# The shallow bound state of a weak attractive well in two dimensions

## Problem

A particle of mass $m$ moves in a plane in an attractive potential $V(\mathbf r)$ that vanishes outside a circle of radius $a$.

(a) Show that a bound state exists however weak the potential is.

(b) Find its energy in the limit of weak coupling, including the factor in front of the exponential.

(c) Show that this energy has no power series in the coupling.

(d) Apply the result to a circular well of depth $V_0$, check it by matching wave functions, and find the extent of the state.

(e) Evaluate the binding energy for a model of a shallow potential dip in monolayer MoS₂.

## Premises and notation

**Hamiltonian.** There is one nonrelativistic particle, and spin plays no part:

$$H=-\frac{\hbar^2}{2m}\nabla^2+V(\mathbf r).$$

**Potential.** With the dimensionless position $\boldsymbol\rho=\mathbf r/a$ we write

$$V(\mathbf r)=-V_0\,w(\boldsymbol\rho),\qquad V_0>0 .$$

The shape function $w$ is piecewise continuous, satisfies $0\le w\le 1$, and vanishes for $\rho>1$. Its integral $W=\int w\,d^2\rho$ is positive. Rotational symmetry is not assumed before part (d).

**Bound state.** A bound state is a square-integrable solution of $H\psi=E\psi$ with $E<0$, continuous together with its gradient. Since $H$ is real, $\psi$ can be taken real. We write

$$E=-\frac{\hbar^2\kappa^2}{2m}=-\frac{\hbar^2}{2ma^2}\,q^2,\qquad q=\kappa a>0 .$$

**Coupling.** The depth and the integrated strength of the well are measured by

$$g=\frac{2mV_0a^2}{\hbar^2},\qquad \lambda=\frac{gW}{2\pi}=\frac{m}{\pi\hbar^2}\left|\int V\,d^2r\right| . \tag{1}$$

The second form of $\lambda$ follows from $\int V\,d^2r=-V_0a^2W$. Weak coupling means $g\to0$, and hence $\lambda\to0$, at fixed shape $w$. The constants implied by the symbol $O(\cdot)$ may depend on $w$ but not on $g$ or $q$.

**Averages.** The function $p=w/W$ is non-negative and has unit integral. We use it as a weight and write $\langle f\rangle=\int p\,f\,d^2\rho$. Euler's constant is denoted by $\gamma$; its value is 0.57722.

In these variables, with $\nabla$ now acting on $\boldsymbol\rho$, the Schrödinger equation reads

$$(-\nabla^2+q^2)\,\psi=g\,w\,\psi=2\pi\lambda\,p\,\psi . \tag{2}$$

Multiplying by $\psi$, integrating by parts and using $w\le1$ gives

$$\int|\nabla\psi|^2d^2\rho+q^2\int\psi^2d^2\rho=g\int w\,\psi^2d^2\rho\le g\int\psi^2d^2\rho .$$

The first term is positive, so every bound state satisfies

$$q^2<g . \tag{3}$$

## (a) A bound state exists at every strength

**Step 1. Choose a trial function.** The potential is bounded and vanishes outside a disc, so the continuous spectrum of $H$ begins at $E=0$. By the variational principle, a trial function with negative mean energy then proves that a bound ground state exists, with an energy at or below that mean. For a parameter $\ell>0$ take

$$f(\rho)=\begin{cases}1, & \rho\le1,\\ 1-\dfrac{\ln\rho}{\ell}, & 1<\rho<e^{\ell},\\ 0, & \rho\ge e^{\ell}.\end{cases}$$

This function is continuous and has a square-integrable gradient, so it is admissible when the kinetic energy is written as an integral of $|\nabla f|^2$.

**Step 2. Compute its mean energy.** In units of $\hbar^2/2ma^2$ the kinetic integral is

$$\int|\nabla f|^2d^2\rho=2\pi\int_1^{e^\ell}\frac{\rho\,d\rho}{\ell^2\rho^2}=\frac{2\pi}{\ell}.$$

Because $f=1$ wherever $w$ differs from zero, the potential integral is $-gW=-2\pi\lambda$, whatever the value of $\ell$. For the norm, substitute $\rho=e^{\ell-t}$ in the outer region:

$$\int f^2d^2\rho=\pi+\frac{2\pi e^{2\ell}}{\ell^2}\int_0^\ell t^2e^{-2t}\,dt=\frac{\pi\,(e^{2\ell}-1-2\ell)}{2\ell^2}.$$

The sum of the kinetic and potential integrals, divided by the norm, is the mean energy:

$$E_{\rm trial}=-\frac{\hbar^2}{2ma^2}\,\frac{4\ell\,(\lambda\ell-1)}{e^{2\ell}-1-2\ell}. \tag{4}$$

The denominator is positive. Hence $E_{\rm trial}<0$ whenever $\ell>1/\lambda$, and such an $\ell$ exists for every $\lambda>0$. Spreading the function lowers the kinetic integral towards zero while leaving the potential integral unchanged, and this proves that the well binds at every strength.

**Step 3. Extract a bound.** Choose $\ell=1/\lambda+1/2$, which maximises $(\lambda\ell-1)e^{-2\ell}$. The numerator in (4) becomes $2+\lambda$, and the denominator is smaller than $e^{2\ell}=e^{1+2/\lambda}$. The ground state therefore obeys

$$|E|>\frac{\hbar^2}{2ma^2}\,(2+\lambda)\,e^{-1-2/\lambda}. \tag{5}$$

No assumption about the size of $\lambda$ has entered this inequality.

## (b) The energy at weak coupling

**Step 4. Convert to an integral equation.** Let $K_0$ and $K_1=-K_0'$ be the modified Bessel functions of the second kind. The function $G(\rho)=K_0(q\rho)/2\pi$ solves $(-\nabla^2+q^2)G=0$ for $\rho>0$ and decays exponentially at infinity. The flux of $-\nabla G$ through a circle about the origin is

$$-2\pi\rho\,\frac{dG}{d\rho}=q\rho\,K_1(q\rho)\longrightarrow1\qquad(\rho\to0).$$

Thus $(-\nabla^2+q^2)G=\delta(\boldsymbol\rho)$, and $G$ is the Green function of (2). The homogeneous equation has no square-integrable solution other than zero, because the operator multiplies a Fourier component of wave number $k$ by $k^2+q^2>0$. Equation (2) is therefore equivalent to

$$\psi(\boldsymbol\rho)=\lambda\int K_0(qs)\,p(\boldsymbol\rho')\,\psi(\boldsymbol\rho')\,d^2\rho',\qquad s=|\boldsymbol\rho-\boldsymbol\rho'| . \tag{6}$$

The right side is determined by the values of $\psi$ on the unit disc. It is enough to solve (6) there, since the same formula then extends the solution to an exponentially decaying function on the whole plane. From now on both points lie in the unit disc, so that $s\le2$.

**Step 5. Separate the part of the kernel that diverges as $q\to0$.** The small-argument expansion of $K_0$ is

$$K_0(z)=-\ln\frac z2-\gamma+R(z),\qquad R(z)=\frac{z^2}{4}\left(1-\gamma-\ln\frac z2\right)+O(z^4\ln z).$$

The ratio of $R(z)$ to $z^2(1-\ln z)$ is continuous on $0<z\le1$ and tends to $1/4$ as $z\to0$. There is consequently a constant $C$ such that

$$|R(z)|\le C\,z^2(1-\ln z)\qquad(0<z\le1). \tag{7}$$

The right side increases with $z$ and reaches $C$ at $z=1$. Take $g\le1/4$. Then (3) gives $q<1/2$, so $qs\le2q<1$ and (7) applies to $R(qs)$. Define

$$L=\ln\frac2q-\gamma,\qquad\text{so that}\qquad q^2=4\,e^{-2\gamma-2L}. \tag{8}$$

For $q<1/2$ the number $L$ is positive. The kernel now splits as

$$K_0(qs)=L-\ln s+R(qs).$$

The first term does not depend on position and grows without limit as $q\to0$. The other two terms define an operator on continuous functions on the disc:

$$(B_qf)(\boldsymbol\rho)=\int\left[-\ln s+R(qs)\right]p(\boldsymbol\rho')\,f(\boldsymbol\rho')\,d^2\rho' .$$

We write $B_0$ for the same operator with $R$ omitted. Equation (6) becomes

$$\psi=\lambda L\,\langle\psi\rangle+\lambda B_q\psi . \tag{9}$$

**Step 6. Bound the remaining operator.** Measure a function by its largest absolute value on the disc, and let $\|\cdot\|$ be the corresponding operator norm. Since $p\le1/W$ and $s\le2$,

$$\int|\ln s|\,p(\boldsymbol\rho')\,d^2\rho'\le\frac{2\pi}{W}\int_0^2 s\,|\ln s|\,ds=\frac{\pi(4\ln2-1)}{W}.$$

The term with $R$ adds at most $C$, because $p$ has unit integral. With (7) we obtain two estimates:

$$\|B_q\|\le M=\frac{\pi(4\ln2-1)}{W}+C,\qquad \|B_q-B_0\|=O(q^2L). \tag{10}$$

The constant $M$ is independent of $q$. The term $\lambda B_q\psi$ in (9) can therefore be treated by iteration when $\lambda$ is small, while the product $\lambda L$ is kept unexpanded.

**Step 7. Derive the eigenvalue condition.** Let $\lambda M\le1/3$. Then $1-\lambda B_q$ is inverted by the convergent geometric (Neumann) series. Applying the inverse to the constant function $1$ defines

$$\varphi_q=(1-\lambda B_q)^{-1}1=1+\lambda B_q1+\lambda^2B_q^2\,1+\dots \tag{11}$$

The terms after the first add up to at most $\lambda M/(1-\lambda M)\le1/2$ in absolute value. Everywhere on the disc, then,

$$\frac12\le\varphi_q\le\frac32 . \tag{12}$$

Equation (9) says that $(1-\lambda B_q)\psi$ is the constant $\lambda L\langle\psi\rangle$, so

$$\psi=\lambda L\,\langle\psi\rangle\,\varphi_q .$$

The average $\langle\psi\rangle$ cannot vanish, since $\psi$ would vanish with it. Averaging both sides and cancelling $\langle\psi\rangle$ gives

$$\lambda L\,\langle\varphi_q\rangle=1 . \tag{13}$$

Conversely, if $q$ satisfies (13), then $\varphi_q=1+\lambda B_q\varphi_q$ is the same as (9) with $\psi=\varphi_q$. The roots of (13) in the interval $0<q<\sqrt g$ thus correspond to the bound states.

**Step 8. Count the bound states.** Part (a) shows that there is at least one. By Step 7, each bound state is a multiple of $\varphi_q$ on the disc, and by (12) it can be chosen positive there. Since $K_0>0$, equation (6) makes it positive in the whole plane. Two independent bound states of the Hermitian operator $H$ could be chosen orthogonal, but two positive functions have a positive overlap. For $g\le1/4$ and $\lambda M\le1/3$ there is therefore a single bound state.

**Step 9. Show that $q$ is exponentially small.** Inserting (12) into (13) gives

$$\frac{2}{3\lambda}\le L\le\frac2\lambda .$$

By (8) this implies

$$q^2\le4\,e^{-2\gamma}\,e^{-4/(3\lambda)} . \tag{14}$$

Hence $q^2$, multiplied by any fixed power of $L$ or of $1/\lambda$, tends to zero faster than every power of $\lambda$. By the second estimate in (10), replacing $B_q$ by $B_0$ in (11) changes no coefficient of the expansion of $\langle\varphi_q\rangle$ in powers of $\lambda$.

**Step 10. Solve for $L$.** Introduce the function

$$u(\boldsymbol\rho)=(B_01)(\boldsymbol\rho)=-\int\ln|\boldsymbol\rho-\boldsymbol\rho'|\;p(\boldsymbol\rho')\,d^2\rho' \tag{15}$$

and the two shape constants

$$b_1=\langle u\rangle,\qquad b_2=\langle B_0u\rangle=\langle u^2\rangle .$$

The last equality follows by exchanging the two integrations in $\langle B_0u\rangle$, because $\ln s$ is symmetric in its two points. Averaging (11) now gives

$$\langle\varphi_q\rangle=1+b_1\lambda+b_2\lambda^2+O(\lambda^3).$$

The reciprocal of this series is $1-b_1\lambda-(b_2-b_1^2)\lambda^2+O(\lambda^3)$. Condition (13) therefore yields

$$L=\frac1\lambda-b_1-\sigma^2\lambda+O(\lambda^2),\qquad \sigma^2=b_2-b_1^2 . \tag{16}$$

Here $\sigma^2$ is the variance of $u$ with the weight $p$, so it is non-negative.

**Step 11. Return to the energy.** From (8), $E=-(2\hbar^2/ma^2)\,e^{-2\gamma-2L}$. Substituting (16),

$$E=-\frac{2\hbar^2}{ma^2}\exp\left[-\frac2\lambda-2\gamma+2b_1+2\sigma^2\lambda+O(\lambda^2)\right]. \tag{17}$$

Because $L$ stands in an exponent, its constant term $-b_1$ changes the energy by a finite factor even as $\lambda\to0$. The terms of order $\lambda$ and higher give a factor that tends to one.

The constant $b_1$ can be absorbed into a length $\bar a=a\,e^{-b_1}$. By (15),

$$\ln\frac{\bar a}{a}=\frac{\displaystyle\iint V(\mathbf r)\,V(\mathbf r')\,\ln\frac{|\mathbf r-\mathbf r'|}{a}\;d^2r\,d^2r'}{\left(\displaystyle\int V\,d^2r\right)^2}.$$

Thus $\bar a$ is the geometric mean of the distance between two points of the well, each weighted with $|V|$. It does not depend on which enclosing radius $a$ was chosen, since $\ln a$ cancels between the two sides. With $\lambda$ from (1), the answer to part (b) is

$$\boxed{E=-\frac{2\hbar^2}{m\bar a^2}\,e^{-2\gamma}\exp\left(-\frac{2\pi\hbar^2}{m\left|\int V\,d^2r\right|}\right)\left[1+O(\lambda)\right]} \tag{18}$$

In particular,

$$|E|\sim\frac{\hbar^2}{ma^2}\exp\left(-\frac{2\pi\hbar^2}{m\left|\int V\,d^2r\right|}\right),$$

in the sense that the ratio of the two sides tends to the positive constant $2e^{2b_1-2\gamma}$ as $\lambda\to0$. The exponent is fixed by the integral of the potential, and the shape determines the prefactor. The variational bound (5) has the same exponent $-2/\lambda$. The result holds under the premises used: a bounded, nowhere positive potential of finite range, whose depth tends to zero at fixed shape.

## (c) The energy is not analytic in the coupling

**Step 12.** By (17), $|E|$ is the product of $e^{-2/\lambda}$ and a factor with a finite limit. For every integer $n\ge0$, the substitution $t=1/\lambda$ gives

$$\lim_{\lambda\to0^+}\frac{e^{-2/\lambda}}{\lambda^n}=\lim_{t\to\infty}t^ne^{-2t}=0,\qquad\text{hence}\qquad\lim_{\lambda\to0^+}\frac{E}{\lambda^n}=0 .$$

Suppose that $E$ had an expansion $\sum_nc_n\lambda^n$, convergent or asymptotic, and let $c_n$ be its first nonzero coefficient. Then $E/\lambda^n$ would tend to $c_n$, which contradicts the limit just found. All coefficients must vanish. A convergent series would then give $E=0$, whereas part (a) proves $E<0$ for every $\lambda>0$.

The energy is therefore not analytic at $\lambda=0$, and no finite order of an expansion of $E$ in powers of $V$ produces the binding. The quantity that does have an expansion in powers of the coupling is the reciprocal logarithm of the energy: by (13),

$$\frac1L=\lambda+b_1\lambda^2+b_2\lambda^3+O(\lambda^4).$$

## (d) The circular well

**Step 13. Evaluate the shape constants.** Let $V=-V_0$ for $r<a$ and $V=0$ outside. Then $w=1$ on the unit disc, and

$$W=\pi,\qquad p=\frac1\pi,\qquad\lambda=\frac g2=\frac{mV_0a^2}{\hbar^2}.$$

Let $\rho_>$ and $\rho_<$ be the larger and the smaller of $\rho$ and $\rho'$, and let $\theta$ be the angle between the two vectors. Then $s=\rho_>\,|1-(\rho_</\rho_>)e^{i\theta}|$, and the series for the logarithm gives

$$\ln s=\ln\rho_>-\sum_{n=1}^\infty\frac1n\left(\frac{\rho_<}{\rho_>}\right)^n\cos n\theta .$$

The cosines vanish on integration over $\theta$. Equation (15) reduces to

$$u(\rho)=-2\left[\ln\rho\int_0^\rho\rho'\,d\rho'+\int_\rho^1\rho'\ln\rho'\,d\rho'\right].$$

The first term in the bracket is $\tfrac12\rho^2\ln\rho$. The second is $-\tfrac14+\tfrac14\rho^2-\tfrac12\rho^2\ln\rho$. The logarithms cancel and leave

$$u(\rho)=\frac{1-\rho^2}{2}.$$

The averages over the disc are

$$b_1=2\int_0^1u\,\rho\,d\rho=\frac14,\qquad b_2=2\int_0^1u^2\rho\,d\rho=\frac1{12},\qquad\sigma^2=\frac1{12}-\frac1{16}=\frac1{48}.$$

**Step 14. Insert them.** With $\lambda=g/2$, equation (16) becomes

$$L=\frac2g-\frac14-\frac g{96}+O(g^2), \tag{19}$$

and (17) becomes

$$E=-\frac{2\hbar^2}{ma^2}\exp\left[\frac12-2\gamma-\frac4g+\frac g{48}+O(g^2)\right]. \tag{20}$$

The mean distance is $\bar a=a\,e^{-1/4}$. Keeping the terms of the exponent that survive as $g\to0$ gives

$$\boxed{E=-\frac{2\hbar^2}{ma^2}\exp\left(\frac12-2\gamma-\frac{2\hbar^2}{mV_0a^2}\right)\left[1+O(g)\right]} \tag{21}$$

**Step 15. Check by matching.** A rotation turns the single bound state into a positive bound state of the same norm, that is, into itself. So $\psi$ depends on $\rho$ alone. Inside the well, (2) is Bessel's equation of order zero with wave number

$$x=\sqrt{g-q^2},$$

which is real by (3). The solution regular at the origin is $J_0(x\rho)$, and the outer solution that decays is $K_0(q\rho)$. Making $\psi$ continuous, with the value one at the edge, gives

$$\psi=\frac{J_0(x\rho)}{J_0(x)}\quad(\rho\le1),\qquad\psi=\frac{K_0(q\rho)}{K_0(q)}\quad(\rho\ge1).$$

Since $J_0'=-J_1$ and $K_0'=-K_1$, continuity of the derivative requires

$$\frac{J_0(x)}{x\,J_1(x)}=\frac{K_0(q)}{q\,K_1(q)} . \tag{22}$$

No expansion was made in (22), so it applies to a rotationally symmetric bound state at any $g$. For small $x$ use

$$J_0(x)=1-\frac{x^2}{4}+\frac{x^4}{64}+O(x^6),\qquad xJ_1(x)=\frac{x^2}{2}\left[1-\frac{x^2}{8}+\frac{x^4}{192}+O(x^6)\right].$$

The reciprocal of the square bracket is $1+x^2/8+x^4/96+O(x^6)$. Multiplying out,

$$\frac{J_0(x)}{xJ_1(x)}=\frac2{x^2}\left[1-\frac{x^2}{8}-\frac{x^4}{192}+O(x^6)\right]=\frac2{x^2}-\frac14-\frac{x^2}{96}+O(x^4).$$

On the right of (22), the series of $K_0$ and its derivative give $K_0(q)=L+O(q^2L)$ and $qK_1(q)=1+O(q^2L)$. Their ratio is $L+O(q^2L^2)$. On the left, replacing $x^2=g-q^2$ by $g$ makes an error $O(q^2/g^2)$. By (14) both errors are smaller than every power of $g$. What remains is

$$L=\frac2g-\frac14-\frac g{96}+O(g^2),$$

which agrees with (19) in all three terms and so confirms (20) and (21).

**Step 16. Find the extent of the state.** Outside the well, $K_0(\kappa r)$ falls off at large $r$ as $e^{-\kappa r}/\sqrt r$. By (8) and (19) the decay length is

$$\frac1\kappa=\frac aq=\frac a2\exp\left(\frac2g+\gamma-\frac14\right)\left[1+O(g)\right].$$

To find the probability of being inside the well, use the identities

$$\frac{d}{dz}\left[\frac{z^2}{2}\left(J_0^2+J_1^2\right)\right]=zJ_0^2,\qquad\frac{d}{dz}\left[\frac{z^2}{2}\left(K_0^2-K_1^2\right)\right]=zK_0^2 .$$

They follow from the derivatives of $J_0$ and $K_0$ given above, together with $(zJ_1)'=zJ_0$ and $(zK_1)'=-zK_0$. Put $\tau=J_1(x)/J_0(x)$, so that (22) reads $K_1(q)/K_0(q)=x\tau/q$. The integrals of $\psi^2$ inside and outside the well are

$$N_{\rm in}=\pi\left(1+\tau^2\right),\qquad N_{\rm out}=\pi\left(\frac{x^2\tau^2}{q^2}-1\right).$$

Because $x^2+q^2=g$, their sum is $\pi\tau^2g/q^2$. The probability inside is therefore

$$P_{\rm in}=\frac{q^2}{g}\left[1+\frac{J_0(x)^2}{J_1(x)^2}\right]=\frac{4q^2}{g^2}\left[1+O(g)\right]. \tag{23}$$

By (14), $P_{\rm in}\to0$ as $g\to0$. The weakly bound particle is found outside the well with a probability that tends to one.

## (e) Numerical illustration: a shallow dip in a monolayer MoS₂ channel

We represent the monolayer by a model in which one carrier moves in a single isotropic parabolic band, with an assumed effective mass $m$ of 0.5 times the free-electron mass. The dip is a circular well in the band edge, with an assumed radius $a$ of 1 nm and an assumed depth $V_0$ of 60 meV. Energies are measured from the band edge outside the dip. All results below belong to this model.

The energy unit $\hbar^2/2ma^2$ is 76.2 meV. The coupling $g$ is then 0.787, and the exponent $2\hbar^2/(mV_0a^2)=4/g$ is 5.08. The prefactor $(2\hbar^2/ma^2)\,e^{1/2-2\gamma}$ in (21) is 158 meV. Multiplying it by $e^{-4/g}$ gives a binding energy of **0.985 meV**.

To determine the error of the weak-coupling formulas at this value of $g$, we also solve (22) numerically. The root has $x<1$, so the wave function has no node and is the ground state. The table gives the results for this dip and for the same dip at half the depth. Equations (20) and (21) are evaluated without their $O$ terms. The last two rows use the root of (22), with the first form of (23) for $P_{\rm in}$.

| Quantity | Full depth | Half depth |
|---|---|---|
| Depth $V_0$ (meV) | 60 | 30 |
| Coupling $g$ | 0.787 | 0.394 |
| Lower bound (5) on the binding energy (meV) | 0.417 | 0.00238 |
| Binding energy from (21) (meV) | 0.9854 | 0.006129 |
| Binding energy from (20) (meV) | 1.002 | 0.006179 |
| Binding energy from the root of (22) (meV) | 1.023 | 0.006182 |
| Decay length $1/\kappa$ (nm) | 8.63 | 111 |
| Probability $P_{\rm in}$ (percent) | 8.84 | 0.210 |

At both depths the binding energy from (22) exceeds the variational lower bound, as part (a) requires. Formula (21) falls below it by 3.7 percent at full depth and by 0.86 percent at half depth. Including the term $g/48$ of (20) reduces these differences to 2.1 percent and 0.043 percent.

Halving the depth doubles the exponent in (21), which predicts a fall of the binding energy by a factor of 161; the roots of (22) give a factor of 165. At full depth the model dip, 60 meV deep, binds the carrier by 1.02 meV, with a decay length of 8.63 well radii and a probability of 91.2 percent of finding the carrier outside the dip.

The binding energy $|E|$ is plotted against the depth $V_0$ on logarithmic axes, for a radius of 1 nm and a mass of 0.5 times the free-electron mass, with the two depths of the table marked. As the dip becomes shallower, the energy from the root of (22) merges with formula (21) and falls ever more steeply, whereas a power of $V_0$ would give a straight line. Formula (21) increasingly underestimates the binding in deeper dips, and the variational bound (5) lies below both curves over the whole range shown.

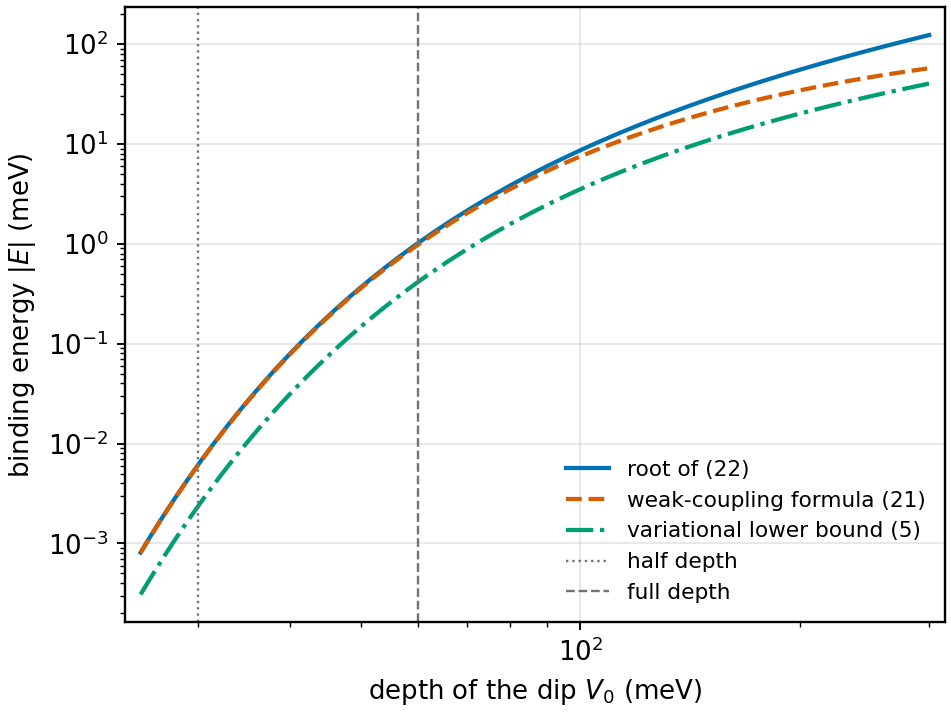

